# Critical field for standing lamellae between silicon and a metal electrode

## Problem

A lamellar diblock copolymer film fills the gap between a silicon electrode and a parallel metal electrode. The film is a model of PS-b-P2VP: block A is polystyrene (PS), block B is poly(2-vinylpyridine) (P2VP). Two states compete:

- **flat**: layers parallel to the electrodes;
- **standing**: layers perpendicular to the electrodes.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| volume fraction of A | $f$ | 0.48 | given |
| lamellar period | $L$ | 40 nm | given |
| number of periods in the flat film | $n$ | 5 | given |
| supply limit | $V_s$ | 7 V | given |
| relative permittivity of A | $\varepsilon_A$ | 2.6 | assumed |
| relative permittivity of B | $\varepsilon_B$ | 5 | assumed |
| interface preference at silicon | $\Delta_S$ | 1.2 mJ/m² | assumed |
| interface preference at metal | $\Delta_M$ | 0.4 mJ/m² | assumed |

Here $\Delta_S=\gamma_{AS}-\gamma_{BS}$ and $\Delta_M=\gamma_{AM}-\gamma_{BM}$, where $\gamma_{ij}$ is the interfacial free energy per area of block $i$ on electrode $j$. Both are positive, so both electrodes prefer B.

**Premises**

- Both electrodes are ideal conductors. The silicon therefore takes no part of the voltage.
- $V$ is the electrostatic potential difference across the film, with any contact potential included. The mean field is $E=V/h$, with $h$ the film thickness.
- The blocks are linear, isotropic insulators without free charge. Their boundaries are sharp.
- Edge fields are dropped. Interfacial free energies do not depend on the field.
- Both states have the same period $L$ and the same thickness $h=nL$.

**Find**

1. the effective permittivity of each state, and their difference $D$;
2. the surface advantage $W$ of the flat state, per electrode area;
3. the critical field $E_c$ and voltage $V_c$ at controlled voltage;
4. the field inside each block of the flat film at $E_c$;
5. the initial voltage needed if the flat film is charged and then disconnected;
6. two ways to bring the threshold within the supply limit: a thinner film, or a weaker preference at the silicon.

## Solution

### 1. Permittivities

**Standing.** Each layer runs from one electrode to the other. A uniform field $E$ along the layers satisfies every boundary condition: its tangential component is continuous at the A/B boundaries, and the electrodes are equipotentials. The charge per area is $\varepsilon_0\varepsilon_A E$ over a fraction $f$ of the electrode and $\varepsilon_0\varepsilon_B E$ over the rest. The average gives

$$\varepsilon_{st}=f\varepsilon_A+(1-f)\varepsilon_B .$$

**Flat.** The field crosses the layers, so the normal displacement is continuous. The layer fields $E_A$, $E_B$ obey

$$\varepsilon_A E_A=\varepsilon_B E_B,\qquad fE_A+(1-f)E_B=E .$$

The second equation is the voltage sum divided by $h$. The solution is

$$E_A=\frac{\varepsilon_B E}{f\varepsilon_B+(1-f)\varepsilon_A},\qquad E_B=\frac{\varepsilon_A E}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

With $\varepsilon_{fl}=\varepsilon_A E_A/E$,

$$\varepsilon_{fl}=\frac{\varepsilon_A\varepsilon_B}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

**Difference.** Over the common denominator, the numerator of $\varepsilon_{st}-\varepsilon_{fl}$ is

$$[f\varepsilon_A+(1-f)\varepsilon_B][f\varepsilon_B+(1-f)\varepsilon_A]-\varepsilon_A\varepsilon_B .$$

The squares $\varepsilon_A^2$ and $\varepsilon_B^2$ each carry $f(1-f)$. The product $\varepsilon_A\varepsilon_B$ carries $f^2+(1-f)^2-1=-2f(1-f)$. Hence

$$D=\varepsilon_{st}-\varepsilon_{fl}=\frac{f(1-f)(\varepsilon_A-\varepsilon_B)^2}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

For $0<f<1$ and $\varepsilon_A\neq\varepsilon_B$, $D>0$. The standing state has the larger capacitance whichever block has the larger permittivity.

**Numbers**

- $\varepsilon_{st}=$ 3.848
- $\varepsilon_{fl}=$ 3.465
- $D=$ 0.383

### 2. Surface advantage of the flat state

The flat film has a half-layer of B at each electrode. This fits $h=nL$ without strain and keeps the A fraction at $f$. The reversed stack, with A at both electrodes, has the same permittivity but costs $\Delta_S+\Delta_M>0$ more. The B-terminated stack is therefore the flat competitor.

Internal A/B boundaries: the flat film has $2n$ of them, an area $2n=2h/L$ per electrode area. The standing film has two boundaries of height $h$ per lateral length $L$, again $2h/L$. With equal period, the internal contributions cancel.

The electrode contributions remain:

$$\sigma_{fl}=\gamma_{BS}+\gamma_{BM},$$

$$\sigma_{st}=f(\gamma_{AS}+\gamma_{AM})+(1-f)(\gamma_{BS}+\gamma_{BM}).$$

Subtract:

$$W=\sigma_{st}-\sigma_{fl}=f(\Delta_S+\Delta_M).$$

$W$ covers both electrodes together.

**Number:** $W=$ 0.48 × (1.2 + 0.4) mJ/m² = 0.768 mJ/m².

### 3. Critical field at controlled voltage

Let $C=\varepsilon_0\varepsilon/h$ be the capacitance per area. The field stores $\tfrac12CV^2$. The source supplies charge $CV$ at voltage $V$, so its own energy falls by $CV^2$. The electrical part of the free energy of film plus source is

$$\tfrac12CV^2-CV^2=-\tfrac12CV^2=-\tfrac12\varepsilon_0\varepsilon E^2h .$$

The larger permittivity thus lowers the free energy. Add the surface part and compare the states:

$$G_{st}-G_{fl}=W-\tfrac12\varepsilon_0DE^2h .$$

Standing lamellae have the lower free energy when this is negative. The threshold is

$$\boxed{E_c=\sqrt{\frac{2W}{\varepsilon_0Dh}}},\qquad V_c=E_ch=\sqrt{\frac{2Wh}{\varepsilon_0D}} .$$

**Units.** $W$ is in J/m² and $\varepsilon_0h$ is in (F/m)·m = F. The quotient is J/(F·m²). Since 1 J/F = 1 V², the root is in V/m.

**Numbers**

- Thickness: $h=nL=$ 5 × 40 nm = 200 nm.
- Numerator: $2W=$ 0.00154 J/m².
- Denominator: $\varepsilon_0Dh=$ 6.79 × 10⁻¹⁹ F.
- Field: $E_c=$ 4.76 × 10⁷ V/m.
- Voltage: $V_c=$ 9.52 V.

The supply limit of 7 V lies below $V_c$. At that voltage the electrical gain is $\tfrac12\varepsilon_0DV_s^2/h=$ 0.416 mJ/m², less than $W$. The flat state keeps the lower free energy.

Reversing the polarity of $V$ changes nothing, because $G_{st}-G_{fl}$ contains $E^2$.

### 4. Fields inside the flat film

At $E=E_c$, the solution of step 1 gives

- in A: $E_A=\varepsilon_{fl}E_c/\varepsilon_A=$ 6.34 × 10⁷ V/m;
- in B: $E_B=\varepsilon_{fl}E_c/\varepsilon_B=$ 3.30 × 10⁷ V/m.

The block with the lower permittivity carries the higher field. Here that is A, with 1.33 times the mean field. In the standing state both blocks carry $E_c$ itself.

### 5. Charged, then disconnected

Charge the flat film to $V_0$ and disconnect the source. The charge per area $Q=C_{fl}V_0$ is now fixed, and no source does work. The electrical free energy is $Q^2/(2C)$, so the standing state wins when

$$\frac{Q^2}{2}\left(\frac1{C_{fl}}-\frac1{C_{st}}\right)>W .$$

Insert $Q=C_{fl}V_0$:

$$\frac{V_0^2}{2}\,(C_{st}-C_{fl})\,\frac{C_{fl}}{C_{st}}>W .$$

At controlled voltage the last factor on the left is absent. Therefore

$$V_{0,c}=V_c\sqrt{\frac{\varepsilon_{st}}{\varepsilon_{fl}}} .$$

**Number:** $V_{0,c}=$ 10.0 V, against $V_c=$ 9.52 V with the source connected.

The isolated film needs the higher initial voltage, because its voltage drops when the capacitance rises. Once the whole film stands, the voltage is $V_{0,c}\,\varepsilon_{fl}/\varepsilon_{st}=$ 9.03 V.

### 6. Reaching the threshold within the supply limit

**Route 1: thinner film.** $W$ does not contain $h$. At fixed $W$ and $D$,

$$E_c\propto h^{-1/2},\qquad V_c\propto h^{1/2}.$$

A thinner film needs a higher field but a lower voltage. Setting $V_c=V_s$ gives the greatest thickness:

$$h_{max}=\frac{\varepsilon_0DV_s^2}{2W}=\ \text{(value below)}.$$

- $h_{max}=$ 108 nm.
- The unstrained flat film needs $h=nL$, so the largest allowed number of periods is the integer part of $h_{max}/L$, which is 2.

| Periods | $h$ (nm) | $E_c$ (V/m) | $V_c$ (V) |
|---|---|---|---|
| 2 | 80 | 7.52 × 10⁷ | 6.02 |
| 3 | 120 | 6.14 × 10⁷ | 7.37 |
| 5 | 200 | 4.76 × 10⁷ | 9.52 |

The first row lies within the limit of 7 V. The other two exceed it.

**Route 2: weaker preference at the silicon.** Keep $h=$ 200 nm and the metal interface as they are. The supply can overcome at most

$$W_{max}=\frac{\varepsilon_0DV_s^2}{2h}.$$

With $W=f(\Delta_S+\Delta_M)$, the preference at the silicon must satisfy

$$\Delta_S\le\frac{W_{max}}{f}-\Delta_M .$$

- $W_{max}=$ 0.416 mJ/m².
- Upper bound on $\Delta_S$: 0.466 mJ/m², down from 1.2 mJ/m².

At equality the two states have equal free energy at $V_s$. A smaller positive $\Delta_S$ makes the standing state the lower one.

Compared with the original preference $\Delta_S=$ 1.2 mJ/m², the bound of 0.466 mJ/m² lowers the critical voltage at every thickness, and the curve meets the supply limit at 200 nm instead of 108 nm. Both curves show $V_c$ against $h$ at controlled voltage, with $\Delta_M=$ 0.4 mJ/m², $f=$ 0.48, $\varepsilon_A=$ 2.6 and $\varepsilon_B=$ 5 held fixed.

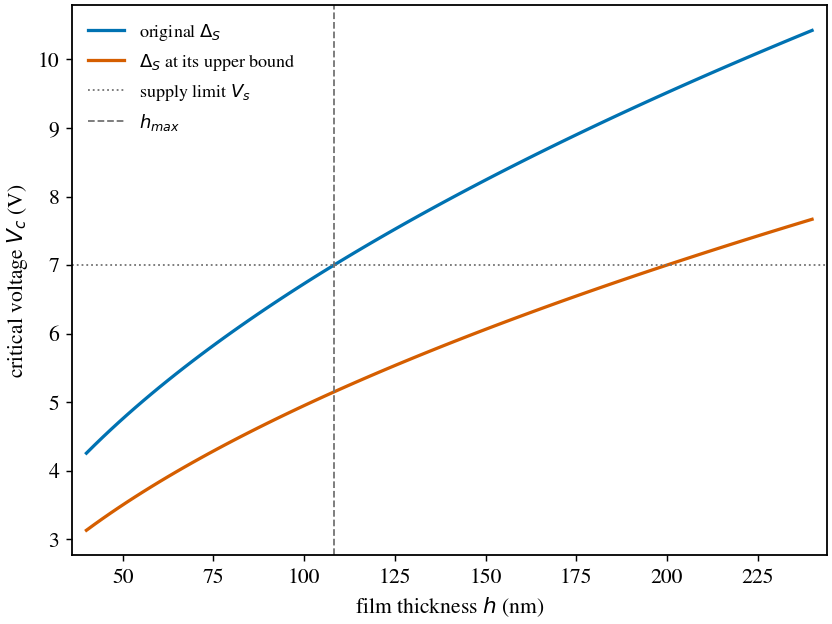

## Result

For the model film of 200 nm, standing lamellae have a lower free energy than flat ones above $E_c=$ 4.76 × 10⁷ V/m, that is, above $V_c=$ 9.52 V at controlled voltage. These values rest on the assumed permittivities and interface preferences.